Dear colleague,

Two bow readings of one coated wafer, face up and face down, determine its film force and its biaxial modulus. They also determine the error left by averaging the two shapes to remove gravity.

DATA

The readings below are made for the exercise and rounded as data are. The wafer has the format of your fused silica wafer with a chromium film: diameter 2R = 150 mm, thickness h = 500 µm, coated mass M = 19.44 g. It rests on a frictionless ring at its rim, and the gravitational acceleration is a = 9.81 m/s².

Bow, face up: b₊ = 138.15 µm
Bow, face down: b₋ = 92.44 µm
Standard error of each reading: u = 0.03 µm, independent, rounding included

Both bows are given in the wafer frame. The height w is counted along the outward normal of the film side, and b = w(R) − w(0) is positive when the film side is concave.

I treat the wafer as a model: an isotropic elastic plate with an assumed Poisson ratio ν = 0.2 and an assumed standard error u_ν = 0.02. The unknowns are the film force per width f, positive in tension, and the biaxial modulus Y = E/(1 − ν), where E is Young's modulus.

THE BOWL

Let the shape be restricted to w = κr²/2, so that b = κR²/2. Slopes are small, the film is thin compared with h, its stiffness is left out, and f is constant. All energies below are per wafer area.

Bending gives the strain −zκ in both in-plane directions at height z above the midplane. Integrating Yz²κ² through the thickness gives Yh³κ²/12.

Stretching follows from the von Kármán plate equations. With in-plane forces N_r and N_θ per width, they read

N_θ = d(rN_r)/dr,
r d(N_r + N_θ)/dr = −(Eh/2)(κr)².

With N_r = 0 at the rim, the regular solution is

N_r = Ehκ²(R² − r²)/16,
N_θ = Ehκ²(R² − 3r²)/16.

Its elastic energy, averaged over the disc, is EhR⁴κ⁴/384.

The film acts at z = h/2 and contributes −fhκ. It also contracts the midplane uniformly, which the free rim permits. That part of the energy does not depend on κ.

Gravity exerts the load q = Ma/(πR²) per area. Relative to the rim, its potential energy is −qR²κ/4 face up and +qR²κ/4 face down.

Setting the derivative of the total energy to zero gives

κ + Bκ³ = k₀ ± g, with B = (1 − ν)R⁴/(16h²),
k₀ = 6f/(Yh²), g = 3qR²/(2Yh³).

The upper sign is face up. Here k₀ and g are the linear film and gravity curvatures, and B = 6.33 m².

INVERSION

In terms of bows, write K = k₀R²/2, G = gR²/2 and β = 4B/R⁴ = (1 − ν)/(4h²). With F(x) = x + βx³, the two readings obey

F(b₊) = K + G, F(b₋) = K − G.

Let m = (b₊ + b₋)/2 and d = (b₊ − b₋)/2. Half the sum and half the difference of the two equations are

K = m + β(m³ + 3md²),
G = d + β(d³ + 3m²d).

The data give m = 115.295 µm and d = 22.855 µm, hence K = 116.67 µm and G = 23.59 µm. The linear curvatures are k₀ = 0.0415 m⁻¹ and g = 0.00839 m⁻¹.

The ratio k₀/g = 4fh/(qR²) does not contain Y. The known weight therefore calibrates the film force:

f = MaK/(4πhG) = 150.1 N/m.

The gravity curvature then gives the modulus:

Y = 3Ma/(2πh³g) = 86.8 GPa.

Both are parameters of the model wafer. Putting m/d in place of K/G would give f = 153.1 N/m.

WHAT AVERAGING LEAVES BEHIND

Without gravity the bow b₀ would satisfy F(b₀) = K. Its root is b₀ = 115.44 µm. Subtracting this equation from the one for K in terms of m and d gives the bias of the average:

Δ = m − b₀ = −3βmd²/[1 + β(m² + mb₀ + b₀²)].

Thus Δ = -0.140 µm. Its magnitude exceeds the standard error u/√2 of the average m.

For a weak nonlinearity, invert F as a series: x = y − βy³ + 3β²y⁵ + …, where y is the linear bow. Averaging over y = K ± G and subtracting the value at y = K leaves

Δ = −3βKG²[1 − 10βK² − 5βG² + …].

In curvature the leading bias is

Δκ = −3Bk₀g².

The cube causes it: the average of (k₀ ± g)³ is k₀³ + 3k₀g², and the second term survives the flip. For this wafer the leading term gives a bow bias of -0.156 µm. The next terms reduce its magnitude by the fraction 0.11, to give -0.139 µm.

How far can this series be trusted when the film bends the wafer more strongly? The plot shows Δ against the linear film bow K from the full cubic, from the leading term and with the next terms, for h = 500 µm, ν = 0.2 and a gravity bow G held at 23.59 µm. At the K of this wafer the next terms bring the series close to the full result, but at larger K the leading term overstates the magnitude of the bias and the corrected series understates it.

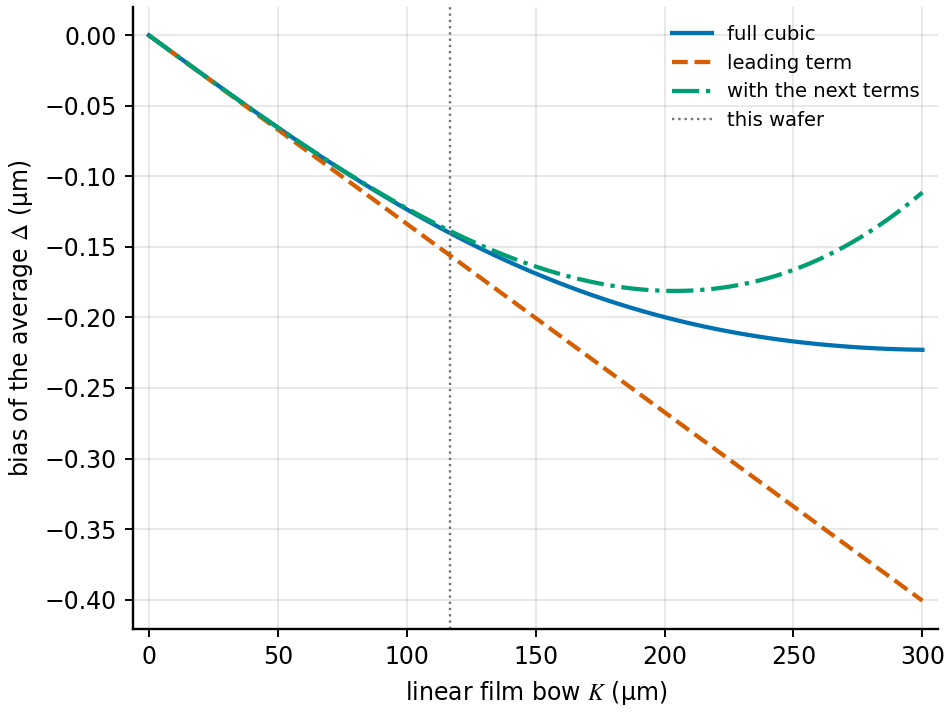

HOW THE ERRORS CARRY THROUGH

I take h, R, M and a as exact, and the errors of the readings and of ν as independent. To first order, ν enters through u_β = u_ν/(4h²). Let s₊, s₋ and s₀ be F′(x) = 1 + 3βx² at b₊, b₋ and b₀. Since K and G are half the sum and half the difference of F(b₊) and F(b₋),

u_K² = u²(s₊² + s₋²)/4 + (m³ + 3md²)²u_β²,
u_G² = u²(s₊² + s₋²)/4 + (d³ + 3m²d)²u_β².

This gives u_K = 0.04 µm and u_G = 0.03 µm. As Y is proportional to 1/G, u_Y = Y u_G/G = 0.1 GPa.

The film force needs the ratio ρ = K/G, whose numerator and denominator share their errors. Write F₊ = F(b₊) and F₋ = F(b₋), so that ρ = (F₊ + F₋)/(F₊ − F₋). Its derivatives are

∂ρ/∂b₊ = −F₋s₊/(2G²),
∂ρ/∂b₋ = F₊s₋/(2G²),
∂ρ/∂β = −2md b₊b₋/G².

The last line uses m² − d² = b₊b₋. Adding the squares gives

u_ρ² = {u²[(F₋s₊)² + (F₊s₋)²]/4 + (2md b₊b₋u_β)²}/G⁴,

and u_f = f u_ρ/ρ = 0.2 N/m. The shift caused by using m/d is more than ten times this error.

For the bias, differentiate F(b₀) = K. This gives ∂b₀/∂b₊ = s₊/(2s₀), and likewise for b₋. Therefore

u_Δ² = (u²/4)[(1 − s₊/s₀)² + (1 − s₋/s₀)²] + [(m³ + 3md² − b₀³)u_β/s₀]².

The result is u_Δ = 0.003 µm. The reading errors nearly cancel between m and b₀: their part is 2.6 × 10⁻⁴ µm, against 0.0034 µm from ν. A better Poisson ratio would therefore sharpen Δ more than better bow readings would.

The inferred values are

f = 150.1 ± 0.2 N/m,
Y = 86.8 ± 0.1 GPa,
Δ = -0.140 ± 0.003 µm.

To recover the gravity-free bow from the flip average, subtract Δ from m. Since Δ is negative here, the corrected bow is larger than the average.